ENSEMBLE DENSITY FUNCTIONAL WITH AN OCCUPATION MATRIX
A self-study guide

At each point marked PREDICT, cover the lines below it and write down your own answer first.

1. Premises and conventions

Take M orthonormal spin orbitals ψ_1 … ψ_M and N electrons, with 0 < N < M. The occupations form a Hermitian M×M matrix f whose eigenvalues lie between 0 and 1 and whose trace is N. The electrons have the temperature T_e > 0, and the nuclei are held fixed.

The matrix f stands for the one-particle density operator

ρ = Σ_ij |ψ_j⟩ f_ji ⟨ψ_i|.

Its diagonal in position space is the electron density

n(r) = Σ_ij f_ji ψ_i*(r) ψ_j(r).

Write K for the kinetic-energy operator and V_ext for the external potential. The functional is

A[ψ,f] = Σ_ij f_ji ⟨ψ_i|K + V_ext|ψ_j⟩ + E_Hxc[n] − T_e S[f],

S[f] = k_B tr s(f), with s(x) = −x ln x − (1−x) ln(1−x) and s(0) = s(1) = 0.

E_Hxc is the sum of the Hartree and exchange-correlation energies. It is taken as a smooth functional of n, with derivative V_Hxc(r) = δE_Hxc/δn(r). Local potentials are used throughout. Define

H = K + V_ext + V_Hxc, h_ij = ⟨ψ_i|H|ψ_j⟩.

For any one-particle operator O with matrix O_ij = ⟨ψ_i|O|ψ_j⟩, the index order gives Σ_ij f_ji O_ij = tr(fO).

The aim is to minimise A over f at fixed orbitals, and then to find how the minimum changes when the orbitals move.

2. Rotating the orbitals

Mix the orbitals with a unitary matrix U:

ψ'_i = Σ_k ψ_k U_ki.

PREDICT: how must f change if the physical state is to stay the same?

The state is fixed by ρ. With new occupations f', the density operator is

ρ' = Σ_ij |ψ'_j⟩ f'_ji ⟨ψ'_i| = Σ_kl |ψ_k⟩ (U f' U†)_kl ⟨ψ_l|.

This equals ρ when U f' U† = f, hence

f' = U† f U.

So f is covariant: it turns with the orbitals. Now follow the three parts of A.

• The one-particle energy is tr[ρ(K + V_ext)]. It keeps its value because ρ does.
• The density is the diagonal of ρ. It keeps its value, and so does E_Hxc[n].
• The entropy depends on the eigenvalues of f. A unitary transformation preserves them.

Therefore

A[ψU, U†fU] = A[ψ,f].

A is invariant under the joint rotation of orbitals and occupations.

3. The minimum lies inside the allowed set

Hold the orbitals fixed. The allowed matrices f form a closed and bounded set in a finite-dimensional space, and A is continuous on it, so a minimum exists.

PREDICT: can an eigenvalue of f be 0 at the minimum?

Suppose f has a unit eigenvector u with eigenvalue 0. Since N > 0, there is also a unit eigenvector v with eigenvalue p > 0. Move a small occupation ε from v to u:

f_ε = f + ε(uu† − vv†).

The energy terms are smooth, so they change by at most a constant times ε. The entropy of u rises by at least −k_B ε ln ε. The entropy of v falls by at most a constant times ε if p < 1, and it does not fall if p = 1 and ε is small. With C a constant that collects the linear bounds,

A[f_ε] − A[f] ≤ Cε + k_B T_e ε ln ε.

For small enough ε the logarithm wins and the right side is negative. This contradicts the minimum. The same argument, with the roles of f and 1 − f exchanged, excludes the eigenvalue 1; it uses N < M. At a minimum every eigenvalue lies strictly between 0 and 1, so f can be varied in every Hermitian direction that keeps its trace.

4. Differentiating the entropy

A change df need not commute with f, so the derivative of tr s(f) needs care.

PREDICT: does the lack of commutation spoil the ordinary chain rule inside a trace?

Set y = f − ½. For a positive integer m, the product rule gives m terms, with dy in each possible position. Cyclic permutation under the trace makes them equal:

d tr(y^m) = m tr(y^(m−1) df).

The Taylor series of s(x) about x = ½ converges for |x − ½| < ½, which contains every eigenvalue of f by Section 3. Inside this interval a power series may be differentiated term by term. Summing the terms gives

d tr s(f) = tr[s'(f) df], s'(x) = ln[(1−x)/x].

Thus

dS = k_B tr{ ln[(1−f)f⁻¹] df }.

With dS = Σ_ij (∂S/∂f_ji) df_ji, the derivative is

∂S/∂f_ji = k_B { ln[(1−f)f⁻¹] }_ij.

5. The stationarity condition

The density is linear in f, so

dE_Hxc = ∫ V_Hxc(r) dn(r) dr = Σ_ij df_ji ⟨ψ_i|V_Hxc|ψ_j⟩.

Adding the one-particle term and the entropy term gives

dA = tr(B df), B_ij = h_ij − T_e ∂S/∂f_ji.

PREDICT: dA vanishes for every Hermitian df with zero trace. What does this say about B?

B is Hermitian. Let μ = tr B / M and choose the direction df = B − μ1, which is Hermitian and traceless. Because tr(df) = 0,

0 = tr(B df) = tr[(B − μ1) df] = tr[(B − μ1)²].

The last trace is the sum of the squared magnitudes of all elements of B − μ1. Each of them must vanish, so

h_ij − T_e ∂S/∂f_ji = μ δ_ij.

The number μ is the chemical potential within the M orbitals.

6. The Fermi function of a matrix

Insert the entropy derivative:

h − μ1 = k_B T_e ln[(1−f)f⁻¹].

PREDICT: solve this for f before reading on.

The right side is a function of f alone, so both sides can be exponentiated in the eigenbasis of f:

exp[(h−μ)/(k_B T_e)] = f⁻¹ − 1,

f = { 1 + exp[(h−μ)/(k_B T_e)] }⁻¹.

The occupation matrix is the Fermi function of the Hamiltonian matrix. Two consequences follow.

First, f and h commute: [h,f] = 0. They share an eigenbasis, but the orbitals ψ_i themselves need not be that basis. If h has off-diagonal elements, f generally has them too.

Second, the equation is a self-consistency condition. The matrix h contains V_Hxc, which depends on n and therefore on f. For a given h, tr f rises continuously and strictly from 0 to M as μ runs from −∞ to ∞, so tr f = N selects one μ.

When is a self-consistent solution the minimum? Suppose E_Hxc is convex in n. Let f be a solution and g another allowed matrix. Convexity bounds the energy change from below by its linear part. Klein's inequality, applied to the strictly convex function −s, does the same for −T_e S, with strict inequality for g ≠ f. Hence

A[ψ,g] − A[ψ,f] > tr[B(g − f)] = μ tr(g − f) = 0.

Under this convexity premise the solution is the unique minimum. Without it, the Fermi form remains a necessary condition.

7. The minimum value

Define G[ψ] = min_f A[ψ,f]. At the minimum, split the entropy term as

−T_e S = k_B T_e tr{ f ln[f(1−f)⁻¹] + ln(1−f) }.

By Section 6 the first logarithm equals −(h−μ)/(k_B T_e), and 1 − f = {1 + exp[−(h−μ)/(k_B T_e)]}⁻¹. Therefore

tr(fh) − T_e S = μN − k_B T_e tr ln{1 + exp[−(h−μ)/(k_B T_e)]}.

The term tr(fh) contains ∫V_Hxc n dr, where A contains E_Hxc. Correcting for this gives

G = μN − k_B T_e tr ln{1 + exp[−(h−μ)/(k_B T_e)]} + E_Hxc[n] − ∫ V_Hxc n dr.

PREDICT: what happens to G if the orbitals are rotated and f is minimised afresh?

The map f → U†fU carries the allowed set onto itself, one to one. By Section 2, the values of A for the rotated orbitals are the same collection as before. Their minima coincide:

G[ψU] = G[ψ].

G depends on the space spanned by the orbitals, and not on the basis chosen within it.

8. The orbital gradient

Now let the orbitals change by δψ_i while remaining orthonormal. Assume that the minimising f follows differentiably, with change δf.

PREDICT: must δf be calculated to obtain δG?

The part of δA due to δf is tr(B δf) = μ tr δf. The electron number is fixed, so this is zero. What remains is the change at fixed f:

δG = Σ_ij f_ji ( ⟨δψ_i|H|ψ_j⟩ + ⟨ψ_i|H|δψ_j⟩ ).

Here V_Hxc has entered through δE_Hxc = ∫V_Hxc δn dr. Since f and H are Hermitian, the second sum is the complex conjugate of the first. Hence

δG = 2 Re Σ_i ⟨δψ_i|g_i⟩, g_i = Σ_j f_ji H ψ_j.

In the convention where ψ_i and ψ_i* are varied independently, g_i is the derivative δG/δψ_i*.

Orthonormality restricts the allowed changes. Let P = Σ_k |ψ_k⟩⟨ψ_k|. The part of δψ_i within the span has the form Σ_k ψ_k X_ki, and the first-order constraint ⟨δψ_i|ψ_k⟩ + ⟨ψ_i|δψ_k⟩ = 0 makes X anti-Hermitian.

PREDICT: how much does this internal rotation contribute to δG?

The overlaps are ⟨ψ_k|g_i⟩ = (hf)_ki. The contribution is

2 Re tr(X†hf) = −tr(Xhf) + tr(Xfh) = −tr(X[h,f]) = 0.

It vanishes because h and f commute, in agreement with the invariance of G. The gradient on the set of orthonormal orbitals is therefore the part outside the span:

r_i = (1 − P) g_i = (1 − P) Σ_j f_ji H ψ_j.

A step δψ_i = −λ r_i with small λ > 0 preserves orthonormality to first order and gives

δG = −2λ Σ_i ⟨r_i|r_i⟩ ≤ 0.

Under a rotation the gradient becomes

g'_i = Σ_j H ψ'_j (U†fU)_ji = Σ_k H ψ_k (fU)_ki = Σ_l g_l U_li.

It turns just as the orbitals do. P is unchanged, so r_i turns in the same way, and the step leads to the same new space whichever basis was used.

For molecular dynamics, let G also be stationary in the orbitals, expanded in a basis that does not move with the nuclei. The responses of ψ and f to a nuclear displacement then contribute nothing at first order. With the internuclear repulsion E_nn added to G, the force on nucleus I at R_I is

F_I = −∂E_nn/∂R_I − Σ_ij f_ji ⟨ψ_i|∂V_ext/∂R_I|ψ_j⟩.

It is the negative gradient of the electronic free energy plus E_nn.

9. Numerical illustration: a model metal surface

Consider a model metal surface at T_e = 700 K, where k_B T_e = 60.3 meV. Three orthonormal real functions b_1, b_2, b_3 represent the top, second and third atomic layers. All energies below are assumed, so the results belong to this model.

The matrix of K + V_ext has these elements:

• layer 1: Δ/2, and layer 2: −Δ/2, with Δ = 0.10 eV;
• between layers 1 and 2: −t, with t = 0.06 eV;
• between layers 2 and 3: −w, with w = 0.04 eV;
• layer 3: E_3 = 0.30 eV;
• between layers 1 and 3: zero.

The density is described by the layer populations n_1, n_2, n_3. Let D = n_1 − n_2 and take E_Hxc = U_c D²/4 with an assumed U_c = 0.20 eV. This is convex, so the minimum over f is unique. Its derivatives with respect to the populations are U_c D/2, −U_c D/2 and 0.

Start with two active orbitals, ψ_1 = b_1 and ψ_2 = b_2, and one electron: M = 2, N = 1. With a = Δ/2 + U_c D/2, the rows of h are

(a, −t) and (−t, −a).

PREDICT: where is μ?

Squaring h gives e² times the unit matrix, with e = √(a² + t²). The eigenvalues are ±e, and their Fermi occupations add up to 1 when μ = 0. Using 1/(1 + exp x) = ½ − ½ tanh(x/2), and the fact that tanh is odd,

f = ½·1 − [h/(2e)] tanh[e/(2k_B T_e)].

Its elements give

D = f_11 − f_22 = −(a/e) tanh[e/(2k_B T_e)],
f_12 = f_21 = [t/(2e)] tanh[e/(2k_B T_e)].

Since a contains D, the first line is solved for D. The result is D = −0.215, and so

f_11 = 0.393, f_22 = 0.607, f_12 = 0.226.

For this model E_Hxc − Σ_l V_l n_l = −U_c D²/4, where V_l is the derivative of E_Hxc with respect to n_l. Section 7 then gives

G = −2k_B T_e ln{2 cosh[e/(2k_B T_e)]} − U_c D²/4 = −103 meV.

PREDICT: what is lost if f is forced to stay diagonal in the layer basis?

The condition of Section 5 then applies to the diagonal elements alone, and D = −tanh[a/(2k_B T_e)]. Its solution is D = −0.224, with a free energy of −89.3 meV. This lies 14.1 meV above G. The off-diagonal occupation accounts for the difference.

How does the cost of a diagonal f depend on the coupling t between layers 1 and 2? The plot shows the minimum free energy against t for the full matrix f and for f kept diagonal in the layer basis, with T_e = 700 K, Δ = 0.10 eV and U_c = 0.20 eV held fixed. The diagonal result does not change with t, whereas G falls further and further below it as t grows.

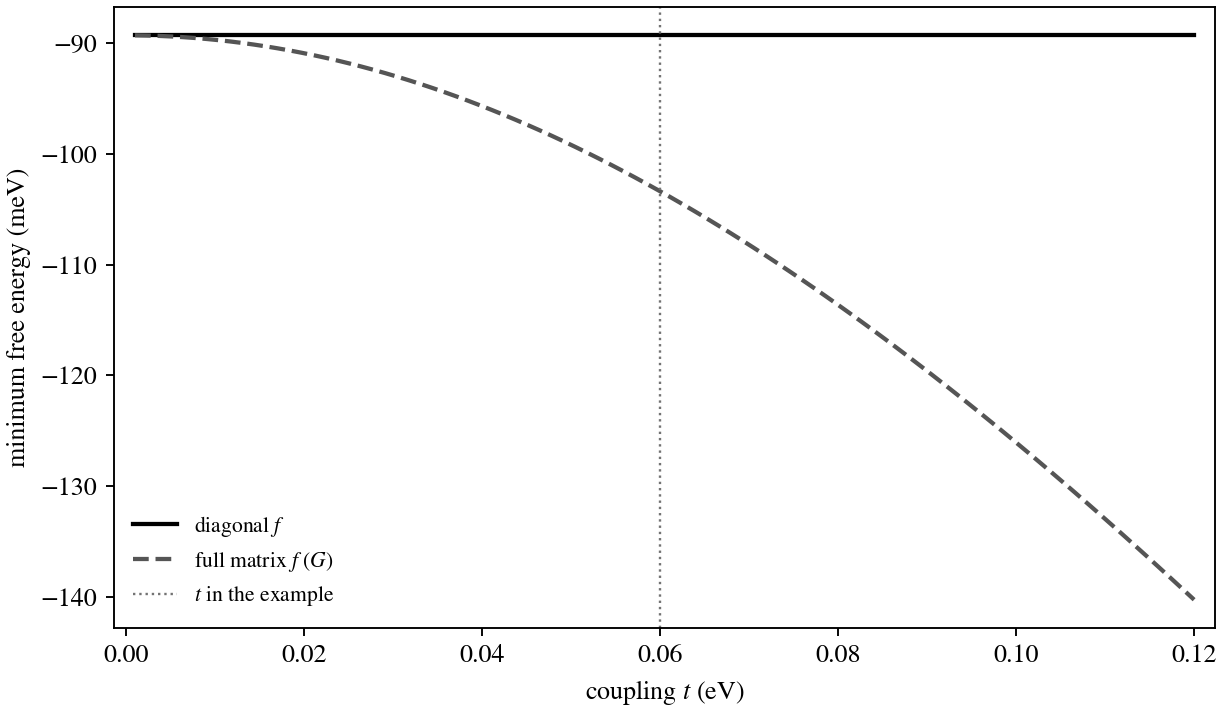

Finally, find the gradient. The function b_3 lies outside the active span, and H couples it to ψ_2 but not to ψ_1.

PREDICT: does ψ_1 have a gradient along b_3?

Section 8 gives

r_1 = f_21(−w) b_3, r_2 = f_22(−w) b_3.

The coefficients are −9.05 meV and −24.3 meV. The orbital ψ_1 is driven towards b_3 through f_21, although its direct coupling to b_3 is zero.

Check this by turning ψ_1 into cos θ b_1 + sin θ b_3. The predicted slope at θ = 0 is

dG/dθ = 2⟨b_3|r_1⟩ = −2w f_21 = −18.1 meV per radian.

Solving the self-consistent problem afresh at θ = ±0.001 rad and taking the central difference of G gives −18.1 meV per radian.